# Saturation of a well-mixed fluidised bed: comments in the margin

**The law under comment.** Water vapour enters a fluidised powder of total surface area $A$. The coverage $\theta$ of reacted sites grows with time $t$ as

$$\theta-\frac1M\ln(1-\theta)=\frac{Q c_0 t}{qA},\qquad M=\frac{kA}{Q}. \tag{1}$$

**On the symbols.** $Q$ is the volumetric gas flow and $c_0$ the number density of water in the feed, both taken at the temperature and pressure of the bed. The capacity $q$ is the number of water molecules consumed per unit area between $\theta=0$ and $\theta=1$. The rate coefficient $k$ has the dimension of a velocity, so $kA$ is a volumetric flow and $M$ is a pure number.

**On the premises.**

1. The gas is ideal, and the bed has uniform, constant temperature and pressure.
2. The gas volume $V$ is constant and perfectly mixed. The water density $c$ is therefore the same at every surface element and in the outlet.
3. Water reacts irreversibly, at a rate $kc(1-\theta)$ per unit area, with constant $k$.
4. Each water molecule consumed releases one alkane molecule. For methyl termination the model reaction is $\text{Al–CH}_3+\text{H}_2\text{O}\to\text{Al–OH}+\text{CH}_4$.
5. At $t=0$ the surface is unreacted and the bed gas contains no water. From then on the feed is constant.

**Why does one coverage describe the whole powder?** By premises 2, 3 and 5, every surface element starts at $\theta=0$ and obeys the same rate equation with the same $c(t)$. Its solution is unique, so all elements have the same $\theta(t)$. Mixing of the particles is not needed for this step once the gas is uniform.

**Why is the outflow also $Q$?** At fixed temperature, pressure and volume, the total number of gas molecules in the bed is constant. Reaction exchanges one gas molecule for another and leaves that number unchanged. Inflow and outflow must then carry equal numbers of molecules per unit time. Their total number densities are equal, so their volumetric flows are equal too.

**The two balances.** Water in the gas is fed, carried out and consumed:

$$V\frac{dc}{dt}=Q(c_0-c)-kAc(1-\theta). \tag{2}$$

Water consumed by the surface raises the coverage:

$$qA\frac{d\theta}{dt}=kAc(1-\theta). \tag{3}$$

**Which scales belong here?** The time $qA/(Qc_0)$ is how long the feed takes to deliver one full surface capacity. Define

$$\tau=\frac{Qc_0t}{qA},\qquad x=\frac{c}{c_0},\qquad \varepsilon=\frac{Vc_0}{qA}.$$

Here $\varepsilon$ compares the water that fills the gas volume at feed density with the water that fills the surface. Dividing (2) and (3) by $Qc_0$ gives

$$\varepsilon\frac{dx}{d\tau}=1-x-Mx(1-\theta),\qquad \frac{d\theta}{d\tau}=Mx(1-\theta). \tag{4}$$

**What does "quasi-steady" remove?** It removes the storage term $\varepsilon\,dx/d\tau$, and $x$ still changes through $\theta$. The first equation of (4) becomes algebraic:

$$x=\frac{1}{1+M(1-\theta)}. \tag{5}$$

Inserting (5) in the second equation of (4) gives

$$\frac{d\theta}{d\tau}=\frac{M(1-\theta)}{1+M(1-\theta)}.$$

**The integration in full.** Separate the variables and split the fraction:

$$\tau=\int_0^\theta\frac{1+M(1-s)}{M(1-s)}\,ds=\int_0^\theta\left[1+\frac{1}{M(1-s)}\right]ds=\theta-\frac1M\ln(1-\theta).$$

Restoring $\tau=Qc_0t/(qA)$ gives (1). The term $\theta$ is the water bound to the surface. The logarithmic term is the water that left unreacted, because $x=(d\theta/d\tau)/[M(1-\theta)]$ integrates to

$$\int_0^\tau x\,d\tau'=-\frac1M\ln(1-\theta). \tag{6}$$

**How much does the dropped storage term matter?** This can be settled without solving (4). Add its two equations:

$$\varepsilon\frac{dx}{d\tau}+\frac{d\theta}{d\tau}=1-x.$$

Integrate from $x=0$, $\theta=0$. Equation (6) used the second equation of (4) alone, so it also holds with storage. The result is

$$\theta-\frac1M\ln(1-\theta)=\tau-\varepsilon x. \tag{7}$$

The value of $x$ stays between 0 and 1. At $x=0$ its slope is $1/\varepsilon>0$, so it cannot become negative. Then (4) gives $\varepsilon\,dx/d\tau\le 1-x$, hence $x\le1-e^{-\tau/\varepsilon}<1$. A given coverage is thus reached later than (1) states, by $\varepsilon x$ in $\tau$. In ordinary time the delay is

$$\Delta t=\frac{V}{Q}\,x<\frac VQ. \tag{8}$$

The quasi-steady law errs by less than one gas residence time, for every $M$ and every coverage below 1.

**Can the law be solved for the coverage?** Put $y=M(1-\theta)$. Then (1) becomes

$$y+\ln y=M(1-\tau)+\ln M,\qquad\text{so}\qquad ye^y=Me^{M(1-\tau)}.$$

Since $y>0$, the principal branch $W$ of the Lambert function applies:

$$\theta=1-\frac1M W\!\left(Me^{M(1-\tau)}\right),\qquad x=\frac{1}{1+W\!\left(Me^{M(1-\tau)}\right)}. \tag{9}$$

At $\tau=1$ the feed has delivered exactly one surface capacity, and the fraction $W(M)/M$ of the sites is still unreacted.

The coverage $\theta$ from (9) is plotted against the scaled time $\tau$, with $M$ held at 1, 5 and 50. The larger $M$ is, the closer the coverage stays to the straight line $\theta=\tau$ before $\tau=1$, and the more sharply it bends there towards saturation.

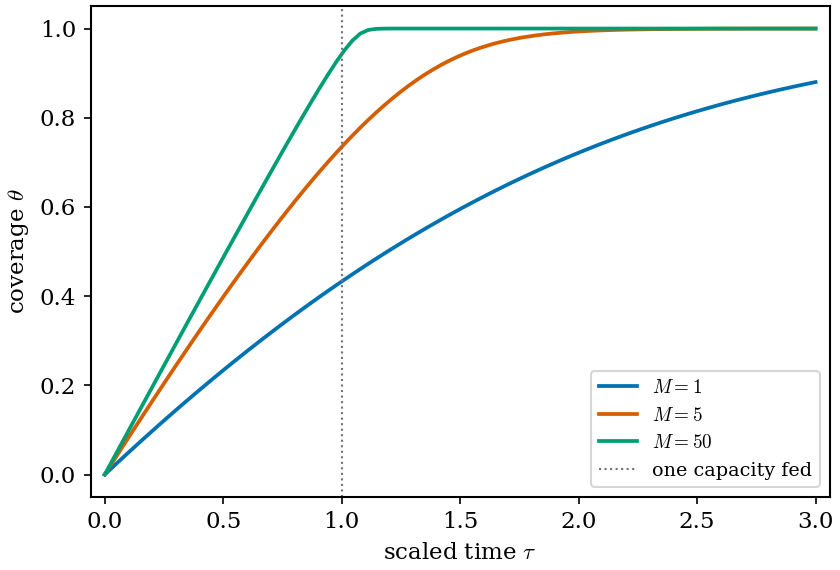

**What does "nearly complete use until saturation" mean?** Two measures of use need to be kept apart. The fraction of the incoming water consumed at a given moment is, by (5),

$$u=1-x=\frac{M(1-\theta)}{1+M(1-\theta)}.$$

It is at least 9/10 while $1-\theta\ge 9/M$, and it has fallen to 1/2 when $1-\theta=1/M$. A momentary loss above one tenth of the feed is thus confined to the last $9/M$ in coverage, an interval that shrinks as $M$ grows.

The fraction of all water fed so far that has been consumed is

$$\eta=\frac{\theta}{\tau}=\left[1-\frac{\ln(1-\theta)}{M\theta}\right]^{-1}. \tag{10}$$

For fixed $\theta<1$, $\eta\to1$ as $M\to\infty$. For fixed $M$, $\eta\to0$ as $\theta\to1$, because the logarithm diverges while the bound amount stays finite. The order of the limits matters, so a target coverage below 1 has to be named before the use of precursor is quoted.

**What is the opposite limit?** Multiply (1) by $M$ to get $M\theta-\ln(1-\theta)=kc_0t/q$. For $M\to0$ at fixed $kc_0t/q$ this becomes $\theta=1-e^{-kc_0t/q}$. The powder then reacts as if surrounded by gas at feed density.

**Where does $k$ come from?** Suppose that the gas at the surface has a Maxwell velocity distribution and that an impact on an unreacted site reacts with constant probability $\beta_0$. For molecular mass $m$, the impact rate per unit area is $c$ times the mean of the positive normal velocity:

$$c\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\,e^{-mv^2/(2k_BT)}dv=c\sqrt{\frac{k_BT}{2\pi m}}=\frac{c\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}.$$

A fraction $1-\theta$ of the impacts meets unreacted sites, so $k=\beta_0\bar v/4$.

**A worked bed: water on methyl-terminated alumina powder.** The model bed is held at 420 K, and the feed contains water at a partial pressure of 100 Pa. The flow at bed conditions is 100 cm³/s, and the mixed gas volume is 100 cm³. The powder mass is 20 g. Three parameters are assumed: a specific surface area of 1 m²/g, a capacity $q$ of 5 water molecules per nm², and a reaction probability $\beta_0$ of 10⁻⁵. The mass of a water molecule is 18.015 amu. The target is $\theta$ = 0.99.

| Step | Formula | Value |
|---|---|---|
| Surface area | mass × specific area | 20 m² |
| Feed density | $c_0=p_0/(k_BT)$ | 1.72 × 10²² m⁻³ |
| Rate coefficient | $k=\beta_0\bar v/4$ | 0.00176 m/s |
| Mixing number | $M=kA/Q$ | 351 |
| Time to feed one capacity | $qA/(Qc_0)$ | 58.0 s |
| Scaled dose at target | $\tau$ from (1) | 1.003 |
| Dose time | $\tau\,qA/(Qc_0)$ | 58.2 s |
| Upper bound on the delay | $V/Q$ | 1 s |

By (8), the time with gas storage included lies between 58.2 s and 59.2 s. At the target, (10) gives a consumed fraction of 98.7% of all water fed. With storage included, the dose for the same coverage is larger by less than $\varepsilon$, so this fraction lies between 97.0% and 98.7%.

The momentary use tells a different story. By (5), the outlet density at the target is 22.2% of the feed density. Momentary use drops below 9/10 at $\theta$ = 0.974, and below 1/2 at $\theta$ = 0.9972. When exactly one capacity has been fed, (9) gives $\theta$ = 0.988. These values belong to the model with its assumed parameters.